# What is the capture coefficient of a circular defect when surface diffusion is anisotropic?

**Question**

I am modelling CO molecules that diffuse on Cu(110) and are removed at a reactive defect, which I treat as an absorbing disc of radius $R$. For an isotropic diffusion coefficient $D$ and a density held fixed at distance $L$, the capture coefficient is $2\pi D/\ln(L/R)$. My model has two different coefficients, $D_x$ and $D_y$, along perpendicular directions. Which average of them replaces $D$? Does the radius in the logarithm stay $R$, and what does $L$ mean now? I would like to see every step.

**Answer**

The geometric mean replaces $D$, the radius $R$ is replaced by a larger effective radius, and $L$ is measured in coordinates in which diffusion is isotropic. The derivation rescales the axes, which turns the disc into an ellipse, and then maps that ellipse conformally onto a circle.

## Premises

1. The surface is a flat continuum. The adsorbates move independently, and their number per unit area is $c(x,y)$.
2. Fick's law holds with constant, positive principal coefficients: $\mathbf j=-(D_x\,\partial_xc,\;D_y\,\partial_yc)$. The axes are labelled so that $D_x\ge D_y$.
3. The state is steady, with no adsorption, desorption or reaction between the defect and the source.
4. The defect is a fixed, perfect absorber: $c=0$ on $x^2+y^2=R^2$. This is the meaning of "diffusion-limited" here.
5. A source holds $c=c_0$ on a closed contour around the defect. This contour is a circle of radius $L$ in the rescaled coordinates of step 1, and it does not touch the defect.

Let $J$ be the number of molecules captured per unit time. The capture coefficient is defined by

$$k=J/c_0$$

and has the dimension of area per time.

By premise 3, $\nabla\cdot\mathbf j=0$, so

$$D_x\,\partial_x^2c+D_y\,\partial_y^2c=0. \tag{1}$$

On a curve traversed anticlockwise, the outward normal times the line element is $(dy,-dx)$. The inward current through a closed curve around the defect is therefore

$$J=\oint\left(D_x\,\partial_xc\;dy-D_y\,\partial_yc\;dx\right). \tag{2}$$

By the divergence theorem, it is the same for all such curves between the defect and the source.

## 1. Make the diffusion isotropic

Define

$$s=\left(\frac{D_x}{D_y}\right)^{1/4}\ge1,\qquad \bar D=\sqrt{D_xD_y},\qquad X=\frac xs,\qquad Y=sy.$$

Since $dX\,dY=dx\,dy$, this change of variables preserves areas, and $c$ is the same density in both planes. The derivatives become $\partial_x=s^{-1}\partial_X$ and $\partial_y=s\,\partial_Y$. The definition of $s$ gives

$$D_x/s^2=D_y\,s^2=\bar D,$$

so Eq. (1) turns into Laplace's equation:

$$\partial_X^2c+\partial_Y^2c=0. \tag{3}$$

In Eq. (2), put $dy=dY/s$ and $dx=s\,dX$. The first term acquires the coefficient $D_x/s^2$ and the second $D_ys^2$, which gives

$$J=\bar D\oint\left(\partial_Xc\;dY-\partial_Yc\;dX\right)=\bar D\oint\frac{\partial c}{\partial N}\,d\ell. \tag{4}$$

Here $N$ is the outward normal and $d\ell$ the line element in the $(X,Y)$ plane. The integrands of Eqs. (2) and (4) are equal element by element, so the current through each arc is preserved as well as the total.

The rim of the defect, $x=R\cos\theta$, $y=R\sin\theta$, becomes the ellipse

$$X=\frac Rs\cos\theta,\qquad Y=sR\sin\theta. \tag{5}$$

Its long axis lies along the slow direction. The source is the circle $X^2+Y^2=L^2$, and premise 5 requires $L>sR$. On the physical surface the source is an ellipse of area $\pi L^2$, with semi-axis $sL$ along $x$ and $L/s$ along $y$.

## 2. Map the ellipse onto a circle

Write $Z=X+iY$ and introduce a complex variable $w=\rho e^{i\theta}$ through the Joukowski map

$$Z=w-\frac mw,$$

where $m\ge0$ is a constant to be fixed. The real and imaginary parts are

$$X=\left(\rho-\frac m\rho\right)\cos\theta,\qquad Y=\left(\rho+\frac m\rho\right)\sin\theta. \tag{6}$$

Each circle of constant $\rho$ thus goes over into an ellipse. We require one of these circles, $\rho=R_e$, to give the rim (5):

$$R_e-\frac m{R_e}=\frac Rs,\qquad R_e+\frac m{R_e}=sR.$$

The sum of these equations gives $R_e$. Their difference gives $m/R_e=R(s-s^{-1})/2$. Hence

$$R_e=\frac R2\left(s+\frac1s\right),\qquad m=\frac{R^2}4\left(s^2-\frac1{s^2}\right). \tag{7}$$

To use the map we must show that it is conformal and one-to-one outside the rim. Note first that $R_e^2-m=R_eR/s>0$, so $|w|^2>m$ throughout $\rho\ge R_e$. Three facts follow.

- The derivative $dZ/dw=1+m/w^2$ does not vanish there.
- Two points have the same image when $(w_1-w_2)\left[1+m/(w_1w_2)\right]=0$. Since $|w_1w_2|>m$, this forces $w_1=w_2$.
- Both semi-axes in Eq. (6) increase with $\rho$ without bound, so the ellipses fill the whole exterior of the rim.

## 3. Find the solution that vanishes on the rim

A conformal map carries harmonic functions into harmonic functions. The function $\ln\rho$ is harmonic in the $w$ plane, so for any constant $A$

$$c=A\ln\frac\rho{R_e} \tag{8}$$

solves Eq. (3) and satisfies premise 4.

In passing from the $w$ plane to the $Z$ plane, line elements are multiplied by $|dZ/dw|$ and normal derivatives are divided by the same factor. Their product in Eq. (4) is unchanged, so we may evaluate the current on a circle in the $w$ plane:

$$J=\bar D\int_0^{2\pi}\frac A\rho\,\rho\,d\theta=2\pi\bar DA. \tag{9}$$

If the source were the ellipse $\rho=\rho_0$, the condition $c=c_0$ would fix $A=c_0/\ln(\rho_0/R_e)$, and we would have

$$k=\frac{2\pi\bar D}{\ln(\rho_0/R_e)}. \tag{10}$$

## 4. Impose the circular source

On the circle $|Z|=L$ the value of $\rho$ varies with direction, so we enclose the solution between two functions of the form (8). By Eq. (6), $|Z|$ lies between the two semi-axes that belong to its value of $\rho$. On the source, therefore,

$$\rho-\frac m\rho\le L\le\rho+\frac m\rho.$$

Both outer expressions increase with $\rho$. Solving the two quadratic equations for equality gives

$$\rho_-\le\rho\le\rho_+,\qquad \rho_\pm=\frac12\left(L+\sqrt{L^2\pm4m}\right). \tag{11}$$

The condition $L>sR=R_e+m/R_e$ ensures that $\rho_-$ is real and exceeds $R_e$.

Now define the comparison functions

$$c_\pm=c_0\,\frac{\ln(\rho/R_e)}{\ln(\rho_\pm/R_e)}.$$

Both are harmonic and vanish on the rim. On the source, Eq. (11) gives $c_+\le c_0\le c_-$. Let $c$ be the solution of our boundary problem. The differences $c-c_+$ and $c_--c$ are harmonic and non-negative on both boundaries, so by the maximum principle they are non-negative in the region between them.

These differences vanish on the rim. Their normal derivatives there, taken away from the absorber, are consequently non-negative:

$$\frac{\partial c_+}{\partial N}\le\frac{\partial c}{\partial N}\le\frac{\partial c_-}{\partial N}. \tag{12}$$

Integrating around the rim and using Eqs. (4) and (10), we obtain

$$\frac{2\pi\bar D}{\ln(\rho_+/R_e)}\le k\le\frac{2\pi\bar D}{\ln(\rho_-/R_e)}. \tag{13}$$

For a distant source, expand Eq. (11) in $m/L^2$:

$$\ln\frac{\rho_\pm}{R_e}=\ln\frac L{R_e}\pm\frac m{L^2}+O\!\left(\frac{m^2}{L^4}\right).$$

Equation (7) gives $m/L^2<(sR/2L)^2$, so the two bounds merge when $L\gg sR$. Under premises 1 to 5 and this condition,

$$\boxed{\,k=\frac{2\pi\sqrt{D_xD_y}}{\ln(L/R_e)},\qquad R_e=\frac R2\left[\left(\frac{D_x}{D_y}\right)^{1/4}+\left(\frac{D_y}{D_x}\right)^{1/4}\right]\,} \tag{14}$$

To leading order, the error of the logarithm in the denominator is at most $m/L^2$.

## 5. Consequences

**The effective radius.** Equation (7) can be written $R_e=R\cosh(\ln s)$. Thus $R_e\ge R$, with equality at $D_x=D_y$, where Eq. (14) reduces to your isotropic formula. At fixed $\bar D$ and fixed $L$, increasing the anisotropy increases $k$.

**The meaning of $L$.** Multiplying both $X$ and $Y$ by a further common factor would also give Laplace's equation, and would multiply both $L$ and $R_e$ by that factor. The expression for $R_e$ in Eq. (14) therefore goes with $L$ measured in the area-preserving coordinates of step 1.

**The distribution of capture along the rim.** For the solution (8), the integrand of Eq. (9) assigns the same current $\bar DA\,d\theta$ to each interval $d\theta$. By Eqs. (5) and (6), $\theta$ on the rim is the physical polar angle. The capture rate per unit length of the physical rim is then $J/(2\pi R)$, the same on the sides facing the fast and the slow direction. The bounds (12) hold at each point, so this uniformity carries over to the circular source as $L/(sR)\to\infty$.

## 6. Illustration: a model of CO on Cu(110)

Take $x$ along $[1\bar10]$ and $y$ along $[001]$, and assume that these are the principal axes, with $x$ the fast one. Assume Arrhenius coefficients

$$D_x=D_0\,e^{-E_x/k_BT},\qquad D_y=D_0\,e^{-E_y/k_BT},$$

where $k_B$ is Boltzmann's constant. The assumed parameters are a common prefactor $D_0$ = 10⁻³ cm²/s, barriers $E_x$ = 0.10 eV and $E_y$ = 0.15 eV, and a capture radius $R$ = 1 nm. The results below belong to this model and are not measured properties of CO on copper.

Let the temperature be $T$ = 150 K, and let the source hold $c_0$ = 10¹² cm⁻² at $L$ = 50 nm.

| Quantity | Value |
|---|---|
| $D_x$ | 4.37 × 10⁻⁷ cm²/s |
| $D_y$ | 9.12 × 10⁻⁹ cm²/s |
| $D_x/D_y$ | 47.9 |
| $\bar D$ | 6.31 × 10⁻⁸ cm²/s |
| $s$ | 2.63 |
| $R_e$ | 1.51 nm |
| $m$ | 1.69 nm² |
| Source semi-axis along $x$, $sL$ | 132 nm |
| Source semi-axis along $y$, $L/s$ | 19.0 nm |
| $\ln(L/R_e)$ | 3.50 |

Equation (14) gives $k$ = 1.13 × 10⁻⁷ cm²/s, so the defect captures $J=kc_0$ = 1.13 × 10⁵ molecules per second. The bounds (13) lie 0.019 % below and 0.019 % above this value.

Keeping the geometric mean but using $R$ in place of $R_e$ would give a coefficient 10.5 % too small. Putting the arithmetic mean $(D_x+D_y)/2$ into the isotropic formula, with the same $R$ and $L$, would give 3.16 times the value from Eq. (14).

Equation (14) is compared with these two shortcuts in the plot of $k/\bar D$ against $D_x/D_y$, at fixed $R$ = 1 nm and $L$ = 50 nm, with the model's ratio of 47.9 marked. All three agree for isotropic diffusion, but Eq. (14) then rises slowly as $R_e$ grows, while the geometric mean with $R$ stays constant. The arithmetic mean rises much faster, so at large anisotropy the choice of average matters more than the correction to the radius.

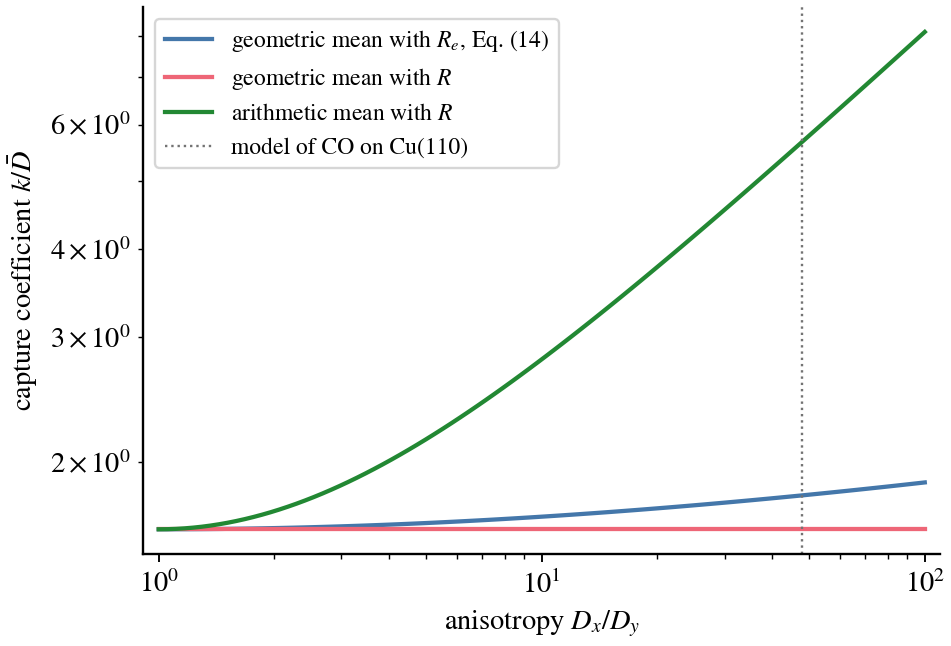

